NOTES IN THE MARGIN: ENTHALPY, ENTROPY AND HEAT CAPACITY FROM A GIBBS ENERGY POLYNOMIAL

The lines annotated:

G − H_SER = a + bT + cT ln T + dT² + eT³ + f/T
S = −b − c − c ln T − 2dT − 3eT² + f/T²
H − H_SER = a − cT − dT² − 2eT³ + 2f/T
Cp = −c − 2dT − 6eT² − 2f/T²
Continuity of H and S fixes a and b of each new interval.
For f ≠ 0, S and Cp diverge as T → 0.

[1] At "H_SER"
All quantities are molar, per formula unit, at a constant pressure of 1 bar. H_SER is the summed enthalpy of the constituent elements in their reference states at T₀ = 298.15 K and 1 bar. It is a constant, so it drops out of every temperature derivative.

[2] At "ln T"
Here T is the number of kelvins. With a temperature unit of θ kelvins inside the logarithm, cT ln T = cT ln(T/θ) + (c ln θ)T. The coefficient b then becomes b + c ln θ, and G stays the same.

[3] At the three derived lines
S = −∂G/∂T at constant pressure. The derivative of f/T is −f/T², hence +f/T² in S. In H = G + TS the terms bT and cT ln T cancel, while f/T from G and f/T from TS add up to 2f/T. Finally Cp = T ∂S/∂T, which equals ∂H/∂T.

[4] At "Cp", when the heat capacity comes first
Let a Maier–Kelley fit be written Cp = A + BT − D/T². Comparing powers of T gives

c = −A, d = −B/2, e = 0, f = D/2.

Cp contains neither a nor b. They come from two further data, H₀ = H(T₀) − H_SER and S₀ = S(T₀):

a = H₀ − AT₀ − BT₀²/2 − D/T₀
b = −S₀ + A(1 + ln T₀) + BT₀ + D/(2T₀²)

Take a model gate oxide M₂O₃, M being a metal, with assumed values A = 115 J/(mol K), B = 0.012 J/(mol K²), D = 3500 kJ K/mol, H₀ = −1700 kJ/mol and S₀ = 50 J/(mol K). Then a = −1746.6 kJ/mol and b = 743.5 J/(mol K). At T = 1000 K, G − H_SER = −1801.7 kJ/mol.

[5] A question to the whole passage
One datum of the model is changed and the others are kept. What are the sign and size of the response?

(i) S₀ rises by δ = 2 J/(mol K). How does G at 1000 K respond?
(ii) A rises by the same δ. How does G at 1000 K respond?
(iii) D rises by a tenth. How does G at 1000 K respond?
(iv) A rises by δ above T₁ = 1500 K, where a new interval begins. How does G at T₂ = 2000 K respond?
(v) D rises by a tenth. How does the temperature T* at which Cp = 0 respond?

In every case a and b are recalculated from the data.

[6] Reasoning for (i) to (iii)
(i) Neither Cp nor H₀ has changed, so H is the same at every temperature. S is higher by δ everywhere, so G must fall by Tδ.

(ii) and (iii) Now H₀ and S₀ are held, so the changes δH, δS and δG all start from zero at T₀. For T > T₀ they obey

∂(δS)/∂T = δCp/T and ∂(δG)/∂T = −δS.

More heat capacity therefore raises S and lowers G; less heat capacity does the reverse. A larger A lowers G, and a larger D raises it.

The size can be bracketed before G is calculated. In both cases |δCp|/T decreases with T, so |δS| rises from zero along a concave curve. The area under that curve exceeds the triangle below its chord and is less than the enclosing rectangle:

½(T − T₀)|δS(T)| < |δG(T)| < (T − T₀)|δS(T)|.

For (ii), δS = δ ln(T/T₀) = 2.42 J/(mol K), so G falls by between 0.849 and 1.70 kJ/mol.

For (iii), with δD = D/10, δS = −(δD/2)(1/T₀² − 1/T²) = −1.79 J/(mol K), so G rises by between 0.629 and 1.26 kJ/mol.

[7] Calculation for (i) to (iii)
Integrating δS from T₀ to T gives the last two lines:

(i) δG = −Tδ = −2.00 kJ/mol
(ii) δG = δ[T − T₀ − T ln(T/T₀)] = −1.02 kJ/mol
(iii) δG = δD (T − T₀)²/(2T T₀²) = 0.970 kJ/mol

In (iii) the enthalpy changes by δH = −δD(1/T₀ − 1/T) = −0.824 kJ/mol. It falls although G rises, because −TδS = 1.79 kJ/mol is positive and larger in magnitude.

Temperature T is varied in the plot of δG for changes (i) to (iii), with T₀ = 298.15 K, δ = 2 J/(mol K) and δD = 350 kJ K/mol held fixed. Change (i) gives a straight line that is already below zero near T₀. Changes (ii) and (iii) start out almost flat near zero and then bend away in opposite directions, (ii) downward and (iii) upward.

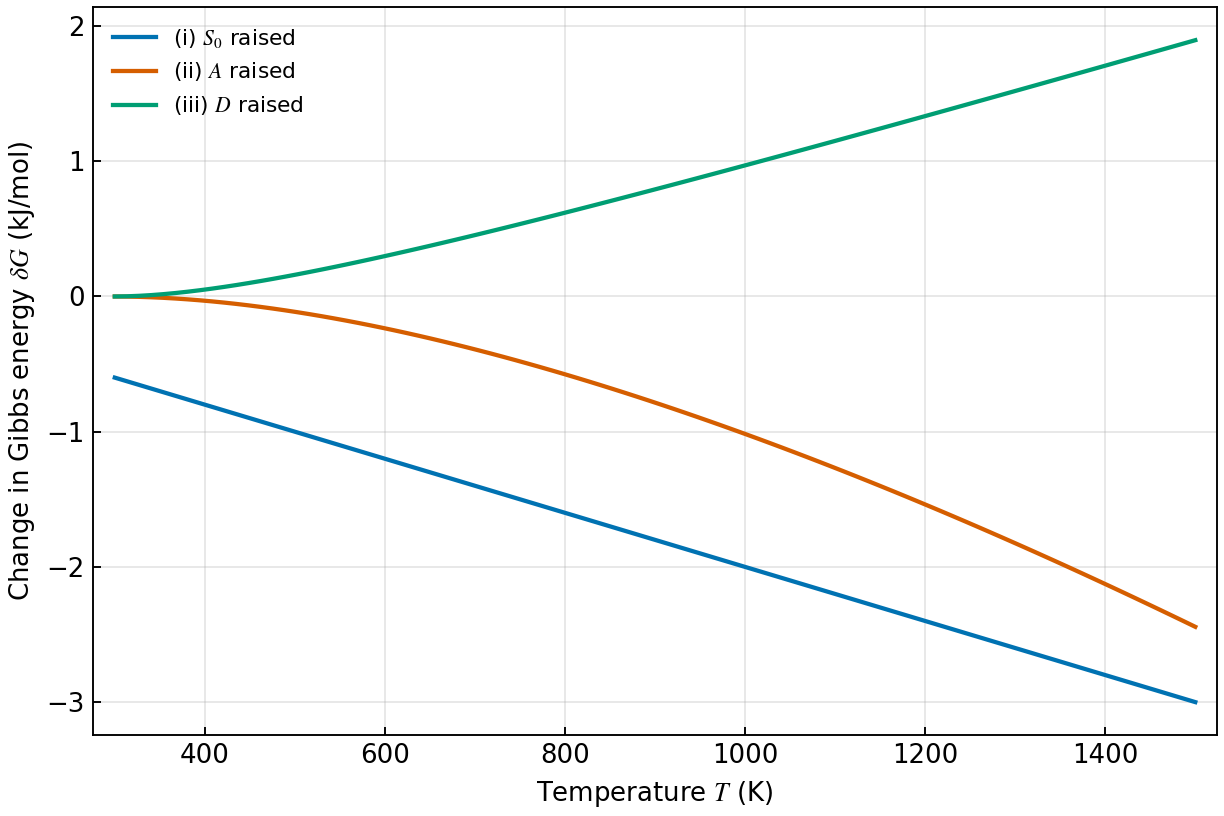

[8] At "each new interval": change (iv)
Let Δ denote the new coefficient minus the old one. Equating H and S on both sides of T₁ gives

Δa = Δc T₁ + Δd T₁² + 2Δe T₁³ − 2Δf/T₁
Δb = −Δc(1 + ln T₁) − 2Δd T₁ − 3Δe T₁² + Δf/T₁².

G = H − TS is then continuous too. Cp may still jump, since its continuity would be a further condition on c, d, e and f.

Reasoning: the added heat capacity begins to act at T₁, so the argument of note [6] holds with T₁ in place of T₀. G falls, by between 144 and 288 J/mol at T₂.

Calculation: with Δc = −δ, the joining conditions give Δa = −δT₁ and Δb = δ(1 + ln T₁). Hence

δG(T₂) = δ[T₂ − T₁ − T₂ ln(T₂/T₁)] = −151 J/mol.

If the old a and b were copied into the new interval instead, G would jump at T₁ by −δT₁ ln T₁ = −21.9 kJ/mol, H by δT₁ = 3.00 kJ/mol and S by δ(1 + ln T₁) = 16.6 J/(mol K). These jumps come from the missing Δa and Δb.

[9] At "as T → 0": change (v)
For f ≠ 0 the leading terms are f/T² in S and −2f/T² in Cp. The model has f = D/2 > 0, so S → +∞ and Cp → −∞. If f = 0 and c ≠ 0, S still diverges, as −c ln T, while Cp tends to −c. S₀ therefore has to be supplied as a datum: continuing this polynomial to T = 0 cannot provide it.

With A, B and D positive, Cp increases with T and passes through zero once, at T*. Because ∂S/∂T = Cp/T, S has its minimum there. Below T* the polynomial violates the thermal stability condition Cp ≥ 0, so its interval must not extend below T*.

Reasoning: Cp = 0 means D = AT*² + BT*³. The right side grows with T*, so a larger D moves T* upward. If T* is multiplied by s > 1, the right side grows by a factor between s² and s³. A factor of 11/10 in D thus requires

(11/10)^(1/3) < s < (11/10)^(1/2),

that is, a rise of T* by between 3.23 and 4.88 percent.

Calculation: solving the cubic gives T* = 172.9 K before the change and 181.3 K after it, a rise of 4.84 percent.